Two sites for a Gaussian-core fluid: the Morita–Hiroike functional and the HNC chemical potential

1. The general statement

Take a uniform fluid of density ρ in a large d-dimensional volume V, with spherical pair potential v(r) and β = 1/(kB T). Write g = 1 + h for the pair distribution function and ĥ(k) = ∫ h(r) exp(−ik·r) dr for its transform. The direct correlation function c is defined by ĥ = ĉ + ρĉĥ, hence ĉ = ĥ/(1 + ρĥ). The premises are g > 0, 1 + ρĥ > 0 and convergent integrals. The excess free energy, measured from the ideal gas at the same density, is the stationary value of

βF_ex/V = (ρ²/2) ∫ [g ln g + βv g − h] dr
 − (1/2) ∫ dᵈk/(2π)ᵈ [ln(1 + ρĥ) − ρĥ + ρ²ĥ²/2] − D[h].

D collects the bridge diagrams, and its derivative δD/δh(r) = (ρ²/2) b(r) defines the bridge function b.

Stop and predict: vary h. What does the k-integral contribute?

Its integrand has the ĥ-derivative ρ/(1 + ρĥ) − ρ + ρ²ĥ = ρ²(ĥ − ĉ). The prefactor −1/2 turns this into −(ρ²/2)(h − c) in r-space. The first integral contributes (ρ²/2)(ln g + βv). Stationarity therefore reads

ln g = −βv + h − c + b.

Setting D = 0, and with it b = 0, gives the hypernetted-chain (HNC) closure. From here on D = 0.

Stop and predict: to find the chemical potential, must you know how h changes with ρ?

No. At a stationary point the change of h contributes nothing to first order, so only the explicit ρ is differentiated:

βμ_ex = ρ ∫ [g(h − c) − h] dr − (1/2) ∫ dᵈk/(2π)ᵈ ρĥ(ĥ − ĉ)
 = ρ ∫ [h(h − c)/2 − c] dr.

The first line uses the closure and ĉ − ĥ + ρĥ² = ρĥ(ĥ − ĉ). The second uses Parseval's theorem.

The same argument gives two more derivatives.

Energy: ∂(βF_ex/V)/∂β = (ρ²/2) ∫ v g dr, which is the excess energy per volume.

Virial: stretch all lengths by λ at fixed particle number, and stretch h with them. Then Vρ² ∫ dr, ρĥ and V ∫ dᵈk are unchanged, and λ survives only in v(λr). Hence βP_ex = −(ρ²/2d) ∫ r βv′(r) g dr.

Both are derivatives of one function. On a solution branch that reaches β = 0, where h = 0 and F_ex vanishes in units of kB T, the energy route and the virial route therefore give the same free energy and pressure.

2. The smallest model

For the Gaussian-core potential v(r) = ε exp(−r²/σ²), with ε > 0, put the particles on a ring of length 2ℓ with two sites a distance ℓ apart. Any number of particles may share a site. A pair has separation 0 or ℓ, with dimensionless interactions

u₀ = βε, u₁ = βε exp(−ℓ²/σ²).

The mean occupancy of a site is n = ρℓ. The unknowns are two numbers, h₀ and h₁. The two Fourier modes are H₊ = h₀ + h₁ and H₋ = h₀ − h₁.

Stop and predict: what does the functional become?

Replace ∫ dr by ℓ Σᵢ, ĥ by ℓH and ∫ dk/(2π) by (1/2ℓ) Σ±. The value per site, φ = ℓ βF_ex/(2ℓ), is

φ = (n²/2) Σᵢ [gᵢ ln gᵢ + uᵢgᵢ − hᵢ]
 − (1/4) Σ± [ln(1 + nH) − nH + n²H²/2].

This defines the HNC approximation on the ring. Its stationarity conditions are ln gᵢ = −uᵢ + hᵢ − cᵢ, with modes C = H/(1 + nH).

3. Solving it in closed form

Given u₀ and u₁, these conditions are transcendental in h.

Stop and predict: which quantity could you choose first, so that everything else is explicit?

Choose the direct correlation function. Set c₀ = −b₀ and c₁ = −b₁ with b₀ > b₁ > 0, and take n ≥ 1. (These constants are unrelated to the bridge function.) With B₊ = b₀ + b₁ and B₋ = b₀ − b₁,

H± = −B±/(1 + nB±),
h₀ = (H₊ + H₋)/2, h₁ = (H₊ − H₋)/2,
uᵢ = bᵢ + hᵢ − ln(1 + hᵢ).

Does this always describe a Gaussian core? Since −1/n < H± < 0 and H₊ < H₋, we have −1 < h₀ < h₁ < 0. The function h − ln(1 + h) is positive and decreasing on this interval, so u₀ > u₁ > 0. A spacing therefore exists: ℓ/σ = √ln(u₀/u₁).

Is the stationary point a minimum? The second-derivative matrix of φ in (h₀, h₁) is n²/2 times the sum of two parts. One is diagonal with entries 1/gᵢ − 1, positive because gᵢ < 1. The other has eigenvalues (1 + nB±)², also positive. The solution is a local minimum, and by the implicit function theorem h varies smoothly with u₀, u₁ and n.

Substituting the solution and writing x± = nB± gives

φ = n²(b₀ + b₁)/2 + (1/4) Σ± [ln(1 + x) − x + x²/(2(1 + x)²)].

4. Numbers

Take the assumed model values n = 10, b₀ = 1.5 and b₁ = 0.5. Then

h₀ = −0.09307, h₁ = −0.002165
u₀ = βε = 1.5046, u₁ = 0.50000
ℓ/σ = 1.050, ρσ = 9.527
φ = 94.077

5. The chemical potential

Stop and predict: translate the general formula for βμ_ex to two sites, then insert the solution.

The integral becomes a sum:

βμ_ex = n Σᵢ [hᵢ(hᵢ − cᵢ)/2 − cᵢ]
 = n(b₀ + b₁) − (1/4n) Σ± x³/(1 + x)².

For the chosen state the sum gives βμ_ex = 19.3399.

Now check it from the closed form of φ. Differentiate φ with respect to n at fixed b₀ and b₁. This also moves u₀ and u₁, so the work done by those changes must be subtracted. By stationarity ∂φ/∂uᵢ = (n²/2) gᵢ, and therefore

βμ_ex = (∂φ/∂n)_b − (n²/2) Σᵢ gᵢ (∂uᵢ/∂n)_b.

This derivative gives 19.3399, in agreement with the sum.

6. Energy and virial routes

Stop and predict: φ depends on temperature and spacing through u₀ and u₁. What are its derivatives at fixed n?

Stationarity leaves the explicit dependence: ∂φ/∂uᵢ = (n²/2) gᵢ. Two consequences follow.

Changing β at fixed ℓ gives the excess energy per site, in units of kB T:
β ∂φ/∂β = (n²/2)(u₀g₀ + u₁g₁).

Stretching the ring at fixed particle number keeps n fixed and changes u₁ alone. The ring has length 2ℓ and free energy 2φ in units of kB T, so
ℓβP_ex = −ℓ ∂φ/∂ℓ = n² g₁u₁ ℓ²/σ².

The general virial formula with d = 1 gives the same expression when ∫ dr is replaced by ℓ Σᵢ.

To check both without assuming stationarity, treat φ, u₀ and u₁ as explicit functions of B₊ and B₋. Denote their derivatives by the subscripts + and −, and solve the chain rule for the derivatives of φ:

Δ = u₀₊u₁₋ − u₀₋u₁₊
∂φ/∂u₀ = (φ₊u₁₋ − φ₋u₁₊)/Δ
∂φ/∂u₁ = (φ₋u₀₊ − φ₊u₀₋)/Δ

The results for the chosen state are:

Excess energy per site / kB T
 from the pair sum: 93.1750
 from differentiating φ: 93.1750

ℓβP_ex
 from the virial sum: 54.9652
 from differentiating φ: 54.9652

One free energy supplies both routes.

Stop and predict: in a large uniform fluid, F_ex = V f(ρ) at fixed temperature, so P_ex = ρμ_ex − F_ex/V. Should ℓβP_ex equal nβμ_ex − φ here?

No. On the ring the number of sites is fixed, and φ depends on ℓ separately from n. The premise F_ex = V f(ρ) is missing. Indeed nβμ_ex − φ = 99.321, while ℓβP_ex = 54.965. The derivative identities carry over to two sites, but this volume relation does not.

7. High density

Keep b₀ and b₁ fixed and let n grow.

Stop and predict: a mean-field estimate of βμ_ex is n(u₀ + u₁). Does the HNC value approach it?

It approaches a shifted value. Since |hᵢ| < 1/n, the quantity n[hᵢ − ln(1 + hᵢ)] tends to zero, and so does n(u₀ + u₁) − n(b₀ + b₁). In the closed form of βμ_ex, the subtracted sum tends to (B₊ + B₋)/4 = b₀/2, and u₀ tends to b₀. Therefore

βμ_ex − [n(u₀ + u₁) − u₀/2] → 0.

The HNC chemical potential thus approaches the mean-field estimate shifted by −u₀/2. The figure shows the difference βμ_ex − n(u₀ + u₁) against n, with b₀ = 1.5 and b₁ = 0.5 held fixed, up to an assumed high occupancy n = 100. The HNC curve stays below the mean-field line at zero and merges with −u₀/2 from above.

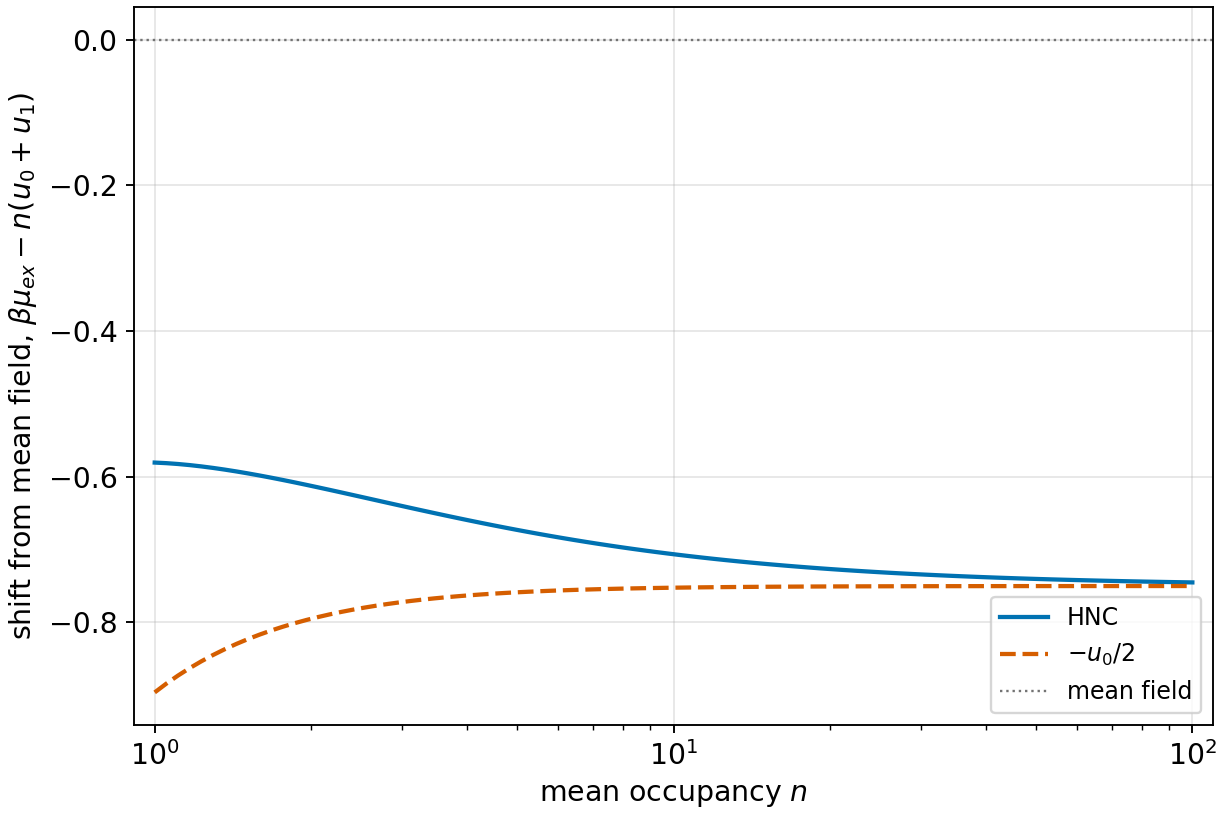

The correlations remove half of one same-site interaction, βε/2. The difference on the left is 0.0460 at n = 10 and 0.00495 at n = 100, with the same b₀ and b₁.

8. Model and general statement side by side

Stationarity
 general: ln g = −βv + h − c
 two sites: ln gᵢ = −uᵢ + hᵢ − cᵢ

Chemical potential
 general: βμ_ex = ρ ∫ [h(h − c)/2 − c] dr
 two sites: βμ_ex = n Σᵢ [hᵢ(hᵢ − cᵢ)/2 − cᵢ]

Energy
 general: βU_ex/V = (ρ²/2) ∫ βv g dr
 two sites: βU_ex per site = (n²/2) Σᵢ uᵢgᵢ

Virial
 general: βP_ex = −(ρ²/2d) ∫ r βv′ g dr
 two sites: ℓβP_ex = n² g₁u₁ ℓ²/σ²

The last three two-site lines follow from the general lines by replacing integrals with sums, and they are also obtained by differentiating the closed form of φ.